# Critical ionic strength for barrierless particle deposition

## 1. Question, conventions, result

A sphere of radius $R$ faces a flat film across a liquid gap $D$. Both surfaces carry charge of the same sign. Added salt screens the repulsion. At what salt level does the interaction energy cease to be positive at every gap?

**Conventions.**

- SI units; $\varepsilon=\varepsilon_r\varepsilon_0$ is the permittivity of the liquid, $q>0$ the elementary charge, $e$ the base of natural logarithms.
- The salt is symmetric, with ions of charge $\pm zq$ and number density $n$ of each kind in the bulk liquid. Its molar concentration is $c=n/N_A$, and its ionic strength is $I=\tfrac12\sum_i c_iz_i^2=z^2c$.
- $\psi_1$ (sphere) and $\psi_2$ (film) are surface potentials relative to the bulk liquid. They are held fixed while the salt level changes.
- $A>0$ is the Hamaker constant of sphere and film across the liquid.
- $V(D)$ is the interaction energy, with $V(\infty)=0$.
- *Barrierless* means $V(D)\le 0$ for all $D>0$: a particle that starts far away meets no energy above its starting energy.

The inverse screening length $\kappa$ and the potential factors $g_j$ are

$$\kappa^2=\frac{2nz^2q^2}{\varepsilon kT},\qquad g_j=\tanh\frac{zq\psi_j}{4kT}.$$

**Result.** The energy is

$$V(D)=B\,e^{-\kappa D}-\frac{AR}{6D},\qquad B=64\pi\varepsilon R\left(\frac{kT}{zq}\right)^2g_1g_2 .$$

Its maximum falls to zero at $\kappa D=1$, when

$$\boxed{\;\kappa_c=\frac{384\pi\,\varepsilon}{e\,A}\left(\frac{kT}{zq}\right)^2g_1g_2\;}$$

For saturated potentials, $|g_j|\to1$, the critical concentration scales as $c_c\propto z^{-6}$ and the critical ionic strength as $I_c\propto z^{-4}$.

## 2. Shared input: the tail of one charged surface

Let $y=zq\psi/kT$, and let $s$ be the distance from a single flat surface. The Poisson–Boltzmann equation reads

$$y''=\kappa^2\sinh y .$$

Multiply by $y'$ and integrate, with $y,y'\to0$ far away:

$$y'=-2\kappa\sinh(y/2).$$

Then

$$\frac{d}{ds}\tanh\frac y4=\frac{y'}{4\cosh^2(y/4)}=-\kappa\tanh\frac y4,$$

so that $\tanh(y/4)=g\,e^{-\kappa s}$. Far from the surface $y\to4g\,e^{-\kappa s}$. In terms of the potential, the tail is

$$\psi\to\varphi_j e^{-\kappa s},\qquad \varphi_j=\frac{4kT}{zq}\,g_j .$$

The tail thus equals that which the linearized equation $\psi''=\kappa^2\psi$ gives for a surface of potential $\varphi_j$, and $|\varphi_j|$ is bounded by $4kT/(zq)$.

## 3. Route 1: pressure between plates, Derjaguin integration, tangency

**Step 1: pressure.** Take two flat plates at gap $h$. The normal pressure in excess of the bulk liquid is the osmotic part minus the Maxwell tension:

$$\Pi=2nkT(\cosh y-1)-\frac{\varepsilon}{2}\left(\frac{d\psi}{ds}\right)^2 .$$

The definition of $\kappa$ gives $\varepsilon(kT/zq)^2=2nkT/\kappa^2$. Where $y$ is small,

$$\Pi=nkT\left[y^2-\frac{(y')^2}{\kappa^2}\right].$$

Superpose the two tails, $y=a+b$, with

$$a=4g_1e^{-\kappa s},\qquad b=4g_2e^{-\kappa(h-s)}.$$

Then $y'/\kappa=b-a$, and the bracket is $(a+b)^2-(b-a)^2=4ab$:

$$\Pi(h)=64\,nkT\,g_1g_2\,e^{-\kappa h}.$$

The position $s$ has dropped out, as mechanical equilibrium demands.

**Step 2: energy per area.** The work done against $\Pi$ from infinity gives the repulsive part. The nonretarded Hamaker law for two half-spaces gives the attractive part:

$$W(h)=\int_h^\infty\Pi\,dh'-\frac{A}{12\pi h^2}=\frac{64nkT}{\kappa}g_1g_2e^{-\kappa h}-\frac{A}{12\pi h^2}.$$

**Step 3: sphere and plate.** Divide the sphere's lower face into rings of radius $r$. Near the axis the local gap is $h=D+r^2/(2R)$, so $2\pi r\,dr=2\pi R\,dh$. Summing the plate energies over the rings,

$$V(D)=2\pi R\int_D^\infty W(h)\,dh
=\frac{128\pi R\,nkT}{\kappa^2}g_1g_2e^{-\kappa D}-\frac{AR}{6D}.$$

Substituting $nkT/\kappa^2=\tfrac12\varepsilon(kT/zq)^2$ turns the first prefactor into $B$.

**Step 4: tangency.** At the critical salt level the top of the curve touches zero:

$$V=0:\quad Be^{-\kappa D}=\frac{AR}{6D},\qquad
V'=0:\quad \kappa Be^{-\kappa D}=\frac{AR}{6D^2}.$$

Dividing the second by the first gives $\kappa D=1$. The first then reads $B/e=AR\kappa/6$, hence

$$\kappa_c=\frac{6B}{eAR},$$

which is the boxed result. The radius cancels because both parts of $V$ are proportional to $R$.

**Step 5: it is a maximum, and it falls with salt.** At the point of contact

$$V''=\kappa^2Be^{-\kappa D}-\frac{AR}{3D^3}=\frac{\kappa^2B}{e}-\frac{2\kappa^2B}{e}=-\frac{\kappa^2B}{e}<0 .$$

Let $D_m(\kappa)$ be the position of the maximum. At fixed potentials $B$ does not depend on $\kappa$. Since $\partial V/\partial D=0$ at $D_m$,

$$\frac{d}{d\kappa}V(D_m(\kappa),\kappa)=\frac{\partial V}{\partial\kappa}=-D_mB\,e^{-\kappa D_m}<0 .$$

The top is therefore positive for $\kappa<\kappa_c$ and negative for $\kappa>\kappa_c$, as long as a maximum exists.

**Step 6: concentration.** Invert the definition of $\kappa$:

$$n_c=\frac{\varepsilon kT\kappa_c^2}{2z^2q^2}
=\frac{(384\pi)^2}{2e^2}\,\frac{\varepsilon^3(kT)^5}{A^2q^6}\,\frac{(g_1g_2)^2}{z^6}.$$

With $|g_j|\to1$ this is proportional to $z^{-6}$.

## 4. Route 2: equivalent charge, atom sum, inequality

This route uses neither plate pressures nor Derjaguin's integration, and it finds the threshold without differentiating $V$.

**Step 1: sphere as a point charge.** Away from the surfaces the potential is small and obeys $\nabla^2\psi=\kappa^2\psi$. The decaying spherical solution that matches the tail of Section 2 near the sphere, for $\kappa R\gg1$, is

$$\psi_1(r)=\varphi_1\frac Rr e^{-\kappa(r-R)} .$$

A point charge $Q$ in unbounded electrolyte produces $Qe^{-\kappa r}/(4\pi\varepsilon r)$. The two fields agree if

$$Q=4\pi\varepsilon R\,\varphi_1e^{\kappa R}.$$

**Step 2: film as a charged sheet.** A sheet of charge density $\sigma$ in unbounded electrolyte produces $\sigma e^{-\kappa s}/(2\varepsilon\kappa)$. It reproduces the film's tail if $\sigma=2\varepsilon\kappa\varphi_2$.

**Step 3: interaction energy.** The force on the sphere equals the integral of the total stress over a plane in the gap. On that plane the equivalent sources give the same superposed fields as the real surfaces, so they give the same force. For fixed charges in a linear medium the interaction energy is one source times the potential of the other. With $H=D+R$ the height of the centre, and $l^2=\rho^2+H^2$ for a sheet element at lateral distance $\rho$,

$$V_{el}=\int_0^\infty\sigma\,\frac{Qe^{-\kappa l}}{4\pi\varepsilon l}\,2\pi\rho\,d\rho
=\frac{\sigma Q}{2\varepsilon}\int_H^\infty e^{-\kappa l}dl=Q\varphi_2e^{-\kappa H}.$$

Inserting $Q$ cancels the factor $e^{\kappa R}$:

$$V_{el}=4\pi\varepsilon R\,\varphi_1\varphi_2\,e^{-\kappa D}
=64\pi\varepsilon R\left(\frac{kT}{zq}\right)^2g_1g_2\,e^{-\kappa D}.$$

**Step 4: attraction by direct summation.** Let two volume elements of sphere and film attract with an effective pair energy $-C/l^6$ across the liquid. Let $\rho_1,\rho_2$ be the atom densities, and $A=\pi^2C\rho_1\rho_2$. One atom at height $s$ above the film, treated as a half-space, has energy $-\pi C\rho_2/(6s^3)$. A slice of the sphere at height $D+t$ has area $\pi t(2R-t)$. Therefore

$$V_{A}=-\frac A6\int_0^{2R}\frac{t(2R-t)}{(D+t)^3}dt
=-\frac A6\left[\frac RD+\frac R{D+2R}+\ln\frac D{D+2R}\right].$$

For $D\ll R$ the first term leads, and $V_A\to-AR/(6D)$.

**Step 5: threshold from an inequality.** Put $x=\kappa D$ and $\lambda=\kappa AR/(6B)$. Then

$$V=\frac{B}{x}\left(xe^{-x}-\lambda\right).$$

So $V>0$ at some gap if and only if $xe^{-x}>\lambda$ for some $x>0$. The inequality $e^u\ge1+u$, with equality at $u=0$ alone, gives for $u=x-1$

$$e^{x-1}\ge x\quad\Longrightarrow\quad xe^{-x}\le\frac1e,$$

with equality at $x=1$ alone. Hence:

- $\lambda<1/e$: some gap has $V>0$.
- $\lambda=1/e$: $V\le0$ everywhere, with $V=0$ at $\kappa D=1$.
- $\lambda>1/e$: $V<0$ at every gap.

The threshold $\lambda=1/e$ is $\kappa_c=6B/(eAR)$, the boxed result again.

**Step 6: concentration through the Bjerrum length.** Let $l_B=q^2/(4\pi\varepsilon kT)$. Then $\kappa^2=8\pi l_Bz^2n$ and

$$\kappa_c=\frac{96\,kT}{e\,A\,l_B}\,\frac{g_1g_2}{z^2},\qquad
n_c=\frac{\kappa_c^2}{8\pi l_Bz^2}=\frac{96^2}{8\pi e^2}\,\frac{(kT)^2}{A^2l_B^3}\,\frac{(g_1g_2)^2}{z^6}.$$

Two powers of $1/z$ enter through $\kappa_c$ and are squared to four; two more come from converting $\kappa$ to a number density. The sum is six.

## 5. What each route assumes

**Both routes**

- Point ions in a uniform dielectric, described by the Poisson–Boltzmann equation; a symmetric $z{:}z$ salt that supplies the whole ionic strength.
- Smooth surfaces with like-signed potentials, independent of salt level.
- Superposition of undisturbed tails. This premise rests on weak overlap, $e^{-\kappa D}\ll1$. At the critical contact $e^{-\kappa D}=1/e$, so the threshold is a property of the stated energy function continued to $\kappa D=1$.
- Nonretarded attraction with constant $A$, the film treated as a half-space, and no further short-range force.

**Route 1 alone**

- Derjaguin's construction: $D\ll R$ and $\kappa R\gg1$, so that the contributing rings lie near the axis.
- The half-space law $-A/(12\pi h^2)$. Pair additivity is not needed once this law is granted.

**Route 2 alone**

- A linear outer region around the sphere, matched to a flat inner layer, which needs $\kappa R\gg1$.
- Pair additivity of the attraction, then $D\ll R$ to keep its leading term.

## 6. How the valence law changes with potential

Let $u_j=zq\psi_j/(4kT)$. From $n_c\propto(g_1g_2)^2z^{-6}$ at fixed potentials, the local exponent is

$$\frac{d\ln c_c}{d\ln z}=-6+\frac{4u_1}{\sinh2u_1}+\frac{4u_2}{\sinh2u_2}.$$

- **Saturated**, $|u_j|\to\infty$: both fractions vanish and the exponent is $-6$.
- **Weak**, $u_j\to0$: each fraction tends to 2 and the exponent is $-2$. Here $g_j\to u_j$, and $\kappa_c\to24\pi\varepsilon\psi_1\psi_2/(eA)$ contains no $z$.

## 7. Model numbers: polystyrene sphere, silica film, NaCl at pH 7

The setting fixes $z=1$. The other properties are those of a model, so the numbers below belong to the model.

- Conditions: $T$ = 298 K, $R$ = 100 nm.
- Assumed: $\varepsilon_r$ = 80, $A$ = 10⁻²⁰ J.
- Assumed potentials for pH 7: $\psi_1$ = −25 mV, $\psi_2$ = −30 mV.

**Evaluation.** The potential factors are $g_1$ = −0.239 and $g_2$ = −0.284. The boxed formula gives $\kappa_c$ = 1.41 nm⁻¹, so the touching point lies at $D=1/\kappa_c$ = 0.712 nm. The critical concentration, equal to the ionic strength for $z=1$, is

$c_c=I_c$ = 186 mol/m³ (the same number in mmol/L).

**Geometry.** Here $\kappa_cR$ = 141, and $D/R$ is below 1/100 at the touching point. The full bracket of Route 2, Step 4, is there 0.963 times its leading term $R/D$.

**Valence.** Replace the salt by a model $z{:}z$ salt and hold both potentials:

| $z$ | $c_c$ (mol/m³) | $c_c(z)/c_c(1)$, held potentials | same ratio, saturated |
|---|---|---|---|
| 1 | 186 | 1 | 1 |
| 2 | 35.7 | 0.192 | $2^{-6}$ |
| 3 | 10.7 | 0.0575 | $3^{-6}$ |

The local exponent at $z=1$ is −2.19. These assumed potentials therefore lie closer to the weak limit than to the saturated one.

## 8. The secondary minimum at the threshold

The criterion compares $V$ with its value at infinite separation. Differentiation gives

$$V'(D)=\frac{\kappa B}{x^2}\left(\lambda-x^2e^{-x}\right).$$

The function $x^2e^{-x}$ rises from zero to $4/e^2$ at $x=2$, then falls. For $\lambda<4/e^2$ there are two stationary points: a maximum at $x<2$ and a minimum at $x>2$.

**At** $\kappa_c$, $\lambda=1/e$. The maximum is at $x=1$, and the minimum solves $x^2=e^{x-1}$ with $x>2$, which gives $x$ = 3.51. Its depth is

$$|V_{min}|=\frac{AR\kappa_c}{6}\left(\frac1x-\frac1{x^2}\right),$$

or 11.6 $kT$ in the model. A particle that has settled into this minimum must climb that energy to reach contact, although an arriving particle meets no positive energy.

**Complete loss of the maximum** requires $\lambda\ge4/e^2$. Since $\lambda\propto\kappa$,

$$\kappa_f=\frac4e\,\kappa_c,\qquad c_f=\frac{16}{e^2}\,c_c .$$

In the model $c_f$ = 403 mol/m³. Above it the force is attractive at every gap.

The plot compares $V(D)/kT$ at three salt levels, $c_c/4$, $c_c$ and $c_f$, for the model sphere with $R$ = 100 nm, $A$ = 10⁻²⁰ J and both surface potentials held fixed. At $c_c/4$ a positive barrier stands before contact; at $c_c$ its top just touches zero, with the secondary minimum farther out. At $c_f$ the maximum and minimum have merged into a single level point, and the energy falls all the way towards contact.

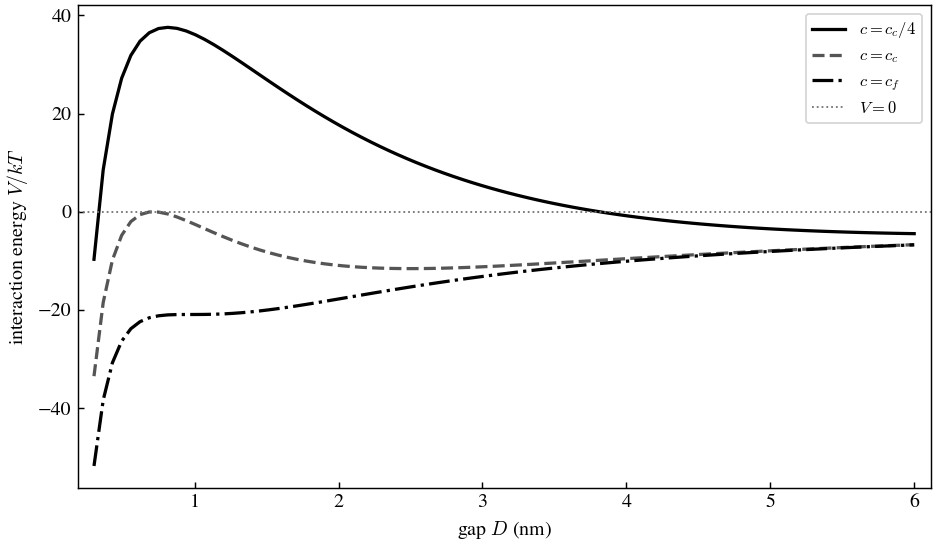

## 9. Problems

**1. Rinse at a quarter of the critical concentration.** Find the barrier for the model sphere.

*Solution.* $\kappa=\kappa_c/2$, so $\lambda=1/(2e)$. The maximum solves $x^2e^{-x}=1/(2e)$ with $x<2$, giving $x$ = 0.570. Then $V=B(e^{-x}-\lambda/x)$ = 37.6 $kT$.

**2. Larger particle.** The radius doubles at fixed potentials. What changes?

*Solution.* $\kappa_c$ and $c_c$ stay the same, since $R$ cancels. $B$ and $AR$ double, so the barrier of Problem 1 and the depth in Section 8 both double.

**3. Stronger attraction.** $A$ doubles. What happens to $c_c$?

*Solution.* $\kappa_c\propto1/A$ and $c_c\propto\kappa_c^2$. The critical concentration falls to one quarter.